# Momentum dependence of valley circular dichroism

**Lecturer:** Near the band edge of valley $\tau=\pm1$ the premise is a two-band massive Dirac Hamiltonian,

$$H_\tau(\mathbf k)=at\,(\tau k_x\sigma_x+k_y\sigma_y)+\frac D2\,\sigma_z .$$

The wave vector $\mathbf k$ is measured from the valley's centre, K for $\tau=+1$ and K′ for $\tau=-1$. The length $a$ is the lattice constant, $t$ is a hopping energy and $D$ is the gap at $k=0$; all three are positive and the same in both valleys. The first basis state is the orbital of the conduction-band edge, the second that of the valence-band edge. Each valley contributes one such pair of bands, with one spin orientation. The electrons are independent, the lower band is full and the upper band is empty.

The claim to be derived concerns the absorption rates $W_+$ and $W_-$ at a given $\mathbf k$ for the two circular polarisations:

$$\eta_\tau(k)\equiv\frac{W_+-W_-}{W_++W_-}=\tau\,\frac{2c}{1+c^2},\qquad c=\frac{D}{\sqrt{D^2+4a^2t^2k^2}} .$$

**Student:** The sign of $\eta_\tau$ means nothing until you say which polarisation is "plus".

**Lecturer:** The light falls along the normal of the layer. With $T$ for time and $s=\pm1$ for the polarisation, its vector potential in the plane is

$$\mathbf A(T)=\mathrm{Re}\left[A_0\,\mathbf e_s\,e^{-i\omega T}\right],\qquad \mathbf e_s=\frac{\hat{\mathbf x}+is\,\hat{\mathbf y}}{\sqrt2},$$

with $A_0$ real and $\omega>0$. Taking the real part gives $A_x=(A_0/\sqrt2)\cos\omega T$ and $A_y=s(A_0/\sqrt2)\sin\omega T$. For $s=+1$ the vector turns from $x$ towards $y$. The electric field $-\partial\mathbf A/\partial T$ turns in the same sense, because the derivative multiplies the complex amplitude by the common factor $i\omega$. So "plus" names a sense of rotation in the plane, and both polarisations have the same amplitude $A_0$.

## The coupling to light

**Student:** The Hamiltonian contains no light yet. What do you add?

**Lecturer:** The premise is minimal substitution. The electron has charge $-e$, so $\mathbf k$ is replaced by $\mathbf k+e\mathbf A/\hbar$, with $\mathbf A$ uniform across the layer. Since $H_\tau$ is linear in $\mathbf k$, the substitution gives

$$H_\tau\!\left(\mathbf k+\frac{e\mathbf A}{\hbar}\right)=H_\tau(\mathbf k)+\frac e\hbar\,\mathbf A\cdot\nabla_{\mathbf k}H_\tau ,$$

without a term in $A^2$. The uniform field conserves $\mathbf k$, so each transition joins the two bands at one wave vector.

**Student:** Here I object. A real field contains $\mathbf e_s$ and its complex conjugate, and $\mathbf e_s^*=\mathbf e_{-s}$. Each polarisation then seems to contain both, and the dichroism should cancel.

**Lecturer:** The time factors separate them. Written out, the perturbation is

$$V e^{-i\omega T}+V^\dagger e^{i\omega T},\qquad V=\frac{eA_0}{2\hbar}\,\mathbf e_s\cdot\nabla_{\mathbf k}H_\tau .$$

For a weak field acting over long times, Fermi's golden rule assigns to the first term transitions that raise the electron's energy by $\hbar\omega$, and to the second term transitions that lower it by $\hbar\omega$. Absorption from the full lower band to the empty upper band raises the energy. It therefore uses $V$, which contains $\mathbf e_s$ and not its conjugate. With $|+\rangle$ and $|-\rangle$ for the upper and lower band states and $\varepsilon_k$ for their energy difference,

$$W_s=\frac{2\pi}{\hbar}\left(\frac{eA_0}{2\hbar}\right)^2 w_s\,\delta(\varepsilon_k-\hbar\omega),\qquad w_s=\left|\langle+|\,\mathbf e_s\cdot\nabla_{\mathbf k}H_\tau\,|-\rangle\right|^2 .$$

**Student:** A ratio of delta functions is not a number.

**Lecturer:** The delta function is the same for both polarisations, and so is the prefactor. The ratio at $\mathbf k$ is defined by the weights that multiply this common factor:

$$\eta_\tau=\frac{w_+-w_-}{w_++w_-}.$$

The same ratio results if the delta function is replaced by any line shape common to both polarisations. What remains is to calculate $w_+$ and $w_-$.

## The band states

**Student:** Then you need the eigenvectors, and the valley index sits inside them.

**Lecturer:** It can be absorbed into an angle. Define $\varphi$ by

$$\tau k_x+ik_y=k\,e^{i\varphi},\qquad k=|\mathbf k| .$$

In matrix form the Hamiltonian is then the same expression in both valleys,

$$H_\tau=\begin{pmatrix}D/2&atk\,e^{-i\varphi}\\ atk\,e^{i\varphi}&-D/2\end{pmatrix}.$$

Its trace is zero. Its square is $(D^2/4+a^2t^2k^2)$ times the unit matrix, because different Pauli matrices anticommute and each squares to one. The eigenvalues are therefore $\pm\varepsilon_k/2$ with

$$\varepsilon_k=\sqrt{D^2+4a^2t^2k^2}.$$

Now define an angle $\theta$ between $0$ and $\pi/2$ by

$$\cos\theta=\frac{D}{\varepsilon_k}=c,\qquad \sin\theta=\frac{2atk}{\varepsilon_k}.$$

The two definitions agree, since the squares of the right-hand sides add up to one. The normalised band states are

$$|+\rangle=\begin{pmatrix}\cos\frac\theta2\\ e^{i\varphi}\sin\frac\theta2\end{pmatrix},\qquad |-\rangle=\begin{pmatrix}-\sin\frac\theta2\\ e^{i\varphi}\cos\frac\theta2\end{pmatrix}.$$

**Student:** Show me that the second one belongs to the lower band. A sign there would spoil everything.

**Lecturer:** Divide the Hamiltonian by $\varepsilon_k/2$ and apply it to $|-\rangle$. The first component becomes

$$-\cos\theta\sin\tfrac\theta2+\sin\theta\cos\tfrac\theta2=\sin\tfrac\theta2 ,$$

which is $-1$ times the original first component. The second becomes

$$e^{i\varphi}\left(-\sin\theta\sin\tfrac\theta2-\cos\theta\cos\tfrac\theta2\right)=-e^{i\varphi}\cos\tfrac\theta2 ,$$

which is $-1$ times the original second component. So $|-\rangle$ has energy $-\varepsilon_k/2$. The state $|+\rangle$ is orthogonal to it, because the two products in $\langle+|-\rangle$ are $-\cos\frac\theta2\sin\frac\theta2$ and $+\sin\frac\theta2\cos\frac\theta2$. In a two-dimensional space it is then the other eigenvector, with energy $+\varepsilon_k/2$.

**Student:** I could multiply either state by a phase that depends on $\mathbf k$. Does the dichroism change?

**Lecturer:** Such a phase multiplies the whole matrix element and drops out of its squared modulus $w_s$. The choice above is a convenience.

## The two matrix elements

**Lecturer:** The gradient of the Hamiltonian has the components $at\tau\sigma_x$ and $at\sigma_y$. Contracting it with $\mathbf e_s$ and using $\tau^2=1$,

$$\mathbf e_s\cdot\nabla_{\mathbf k}H_\tau=\frac{at}{\sqrt2}(\tau\sigma_x+is\sigma_y)=\frac{at\,\tau}{\sqrt2}\,(\sigma_x+iq\,\sigma_y),\qquad q=s\tau .$$

The valley and the polarisation enter through their product $q=\pm1$, apart from an overall sign. The matrix is

$$\sigma_x+iq\,\sigma_y=\begin{pmatrix}0&1+q\\1-q&0\end{pmatrix}.$$

**Student:** One of the two entries vanishes for each $q$. That looks like a strict selection rule at every $\mathbf k$, so why should the dichroism weaken?

**Lecturer:** The rule is strict for the basis orbitals. For $q=+1$ the matrix takes the valence-edge orbital to the conduction-edge orbital; for $q=-1$ it does the reverse. The band states coincide with these orbitals, up to phases, at $k=0$. At $k>0$ they are mixtures, and the reverse operation also has an element between them. Inserting the band states gives

$$\langle+|(\sigma_x+iq\sigma_y)|-\rangle=(1+q)\,e^{i\varphi}\cos^2\tfrac\theta2-(1-q)\,e^{-i\varphi}\sin^2\tfrac\theta2 .$$

For $q=+1$ the modulus is $2\cos^2\frac\theta2=1+c$. For $q=-1$ it is $2\sin^2\frac\theta2=1-c$. Both cases are contained in

$$w_s=\frac{a^2t^2}{2}\,(1+s\tau c)^2 .$$

**Student:** The angle $\varphi$ has disappeared. I expected a dependence on the direction of $\mathbf k$, since the velocity operator is a vector.

**Lecturer:** Circular light leaves one term in the matrix element, and the modulus of one term does not depend on its phase. Linear light keeps both terms, and they interfere. For light polarised along $x$ the relevant weight is

$$|\langle+|\sigma_x|-\rangle|^2=\left|e^{i\varphi}\cos^2\tfrac\theta2-e^{-i\varphi}\sin^2\tfrac\theta2\right|^2=1-\sin^2\theta\cos^2\varphi .$$

The last form follows by splitting the expression inside the modulus into its real part $\cos\theta\cos\varphi$ and its imaginary part $\sin\varphi$. Their squares add up to $1-(1-\cos^2\theta)\cos^2\varphi$. So your expectation holds for linear polarisation, and the circular weights are isotropic within this model.

**Student:** Can the linear case check the circular one?

**Lecturer:** Yes. For light along $y$ the same steps give $1-\sin^2\theta\sin^2\varphi$. The sum over the two linear polarisations is $2-\sin^2\theta=1+c^2$, in units of $a^2t^2$. The sum over the two circular polarisations is

$$\frac{w_++w_-}{a^2t^2}=\frac{(1+c)^2+(1-c)^2}{2}=1+c^2 .$$

They agree, as they must, because $\mathbf e_+,\mathbf e_-$ and $\hat{\mathbf x},\hat{\mathbf y}$ are two orthonormal bases of the same plane.

## The degree of polarisation

**Lecturer:** The difference of the weights is

$$w_+-w_-=\frac{a^2t^2}{2}\left[(1+\tau c)^2-(1-\tau c)^2\right]=2a^2t^2\,\tau c .$$

Dividing by the sum $a^2t^2(1+c^2)$ gives

$$\boxed{\;\eta_\tau(k)=\tau\,\frac{2c}{1+c^2},\qquad c=\frac{D}{\sqrt{D^2+4a^2t^2k^2}}\;}$$

**Student:** I would have guessed $\eta_\tau=\tau c$. The upper band state has probability $\cos^2\frac\theta2=(1+c)/2$ of being in the conduction-edge orbital and $(1-c)/2$ of being in the other. The contrast of these two probabilities is $c$.

**Lecturer:** Those numbers enter the transition as amplitudes. The allowed process needs the conduction-edge component of the upper state and the valence-edge component of the lower state. Each has modulus $\cos\frac\theta2$, so the amplitude is proportional to $\cos^2\frac\theta2$ and the rate to $\cos^4\frac\theta2$. The opposite polarisation needs the admixed component of both states, so its rate is proportional to $\sin^4\frac\theta2$. The contrast is

$$\frac{\cos^4\frac\theta2-\sin^4\frac\theta2}{\cos^4\frac\theta2+\sin^4\frac\theta2}=\frac{\cos\theta}{\frac12(1+\cos^2\theta)}=\frac{2c}{1+c^2}.$$

Your guess treats a product of two admixtures as if it were a single probability. For $0<c<1$ it underestimates the degree, because $2/(1+c^2)>1$.

**Student:** Then how does the degree fall as I leave the centre of the valley? Prove that it falls at all.

**Lecturer:** Differentiate with respect to $c$:

$$\frac{d}{dc}\,\frac{2c}{1+c^2}=\frac{2(1-c^2)}{(1+c^2)^2}.$$

This is positive for $0<c<1$. For $k>0$ the quantity $c$ decreases as $k$ grows, since its denominator grows. So $|\eta_\tau|$ equals 1 at $k=0$ and decreases strictly with $k$. In the mathematical limit $k\to\infty$ of the model, $c$ and $\eta_\tau$ go to zero.

For the behaviour near the centre, let $x=atk/D$, so that $c=(1+4x^2)^{-1/2}$. The missing part of the polarisation is

$$1-|\eta_\tau|=\frac{(1-c)^2}{1+c^2}.$$

As $x\to0$, $1-c$ approaches zero as $2x^2$ and the denominator approaches 2. Hence

$$1-|\eta_\tau|=2\left(\frac{atk}{D}\right)^4+O(x^6).$$

**Student:** A fourth power? The admixture of the orbitals begins at first order in $k$.

**Lecturer:** Follow the powers. The admixed component is $\sin\frac\theta2$, which begins as $atk/D$. The amplitude for the opposite polarisation contains two such components, and the rate is the square of that amplitude. This gives four powers of $k$.

## Fixed photon energy and both valleys

**Student:** A light source sets $\hbar\omega$, not $\mathbf k$. Does averaging over wave vectors undo the result?

**Lecturer:** Within one valley it does not. For $\hbar\omega>D$ the delta function selects the circle $\varepsilon_k=\hbar\omega$. On this circle $c=D/(\hbar\omega)$ has one value, and the weights do not depend on direction. The number of states on the circle multiplies both rates and cancels. The degree of the valley's total absorption is therefore

$$\eta_\tau(\omega)=\tau\,\frac{2D\,\hbar\omega}{D^2+(\hbar\omega)^2}.$$

**Student:** And if I measure the absorption of the whole layer, with both valleys?

**Lecturer:** Add the weights of the two valleys at the same $k$:

$$\sum_{\tau=\pm1}w_s=\frac{a^2t^2}{2}\left[(1+sc)^2+(1-sc)^2\right]=a^2t^2(1+c^2).$$

The sum does not contain $s$, so the layer absorbs both polarisations equally. This agrees with time reversal, under which $H_{-\tau}(-\mathbf k)=H_\tau(\mathbf k)^*$. The dichroism shows in which valley the electron is excited: at a given $k$, the fraction of the excitations by $s=+1$ light that lies in valley $\tau=+1$ is

$$\frac{(1+c)^2}{(1+c)^2+(1-c)^2}=\frac{1+\eta_{+1}}{2}.$$

**Student:** So the formula stands on a linear two-band Hamiltonian, independent electrons, minimal substitution and first order in the field.

**Lecturer:** Together with a full lower band, an empty upper band and light along the normal, those are the premises used.

## A WS₂ monolayer model

**Student:** Put in numbers for a WS₂ monolayer at $k=$ 1 nm⁻¹.

**Lecturer:** The compiled lattice constant of bulk 2H WS₂ is $a=$ 3.153 Å (listed by arXiv:1605.07067). Using it for the monolayer is an assumption of the model. The hopping energy $t=$ 1.4 eV and the gap $D=$ 1.8 eV are assumed too. In the valley $\tau=+1$ the steps are:

- The off-diagonal energy is $atk=$ 0.441 eV.
- The transition energy is $\varepsilon_k=$ 2.005 eV.
- The ratio of gap to transition energy is $c=$ 0.8978.
- The ratio of the two absorption rates is $W_-/W_+=(1-c)^2/(1+c)^2=$ 0.00290.
- The degree of circular polarisation is $\eta_{+1}=2c/(1+c^2)=$ 0.9942.

**Student:** My guess $\eta=c$ would have put the loss of polarisation at $1-c=$ 0.102.

**Lecturer:** The derived loss is $1-\eta_{+1}=$ 0.00578, less than a tenth of that. In the valley $\tau=-1$ the degree has the same magnitude and the opposite sign. These values belong to the model with its assumed $t$, $D$ and monolayer lattice constant.

The wave vector $k$ is varied in the plot of the derived degree $\eta_{+1}$ and your guess $c$, with $a=$ 3.153 Å, $t=$ 1.4 eV and $D=$ 1.8 eV held fixed. Both curves start from complete polarisation at the valley's centre, but the derived one stays flat for longer and lies above the guess at every other $k$ shown.

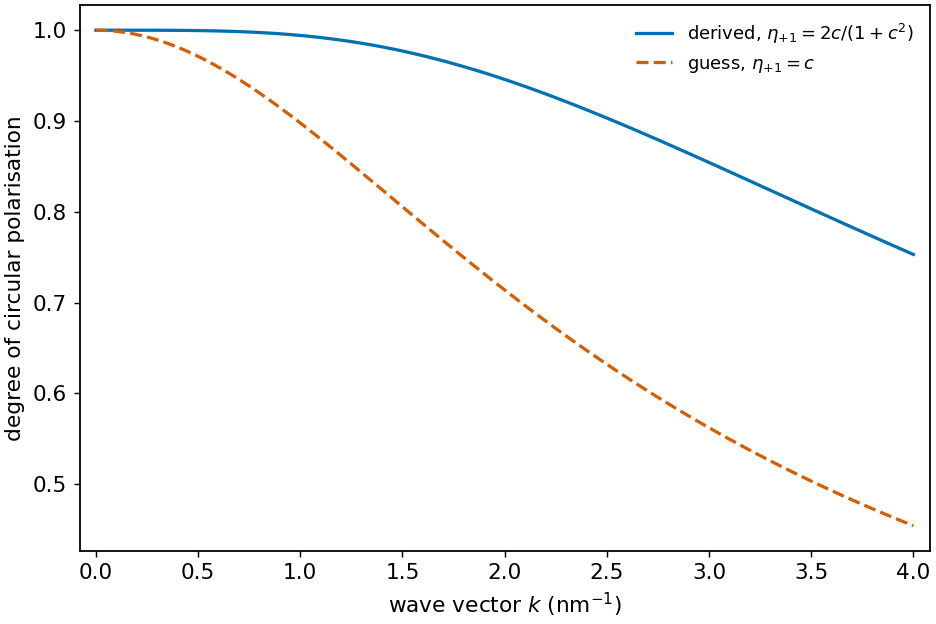

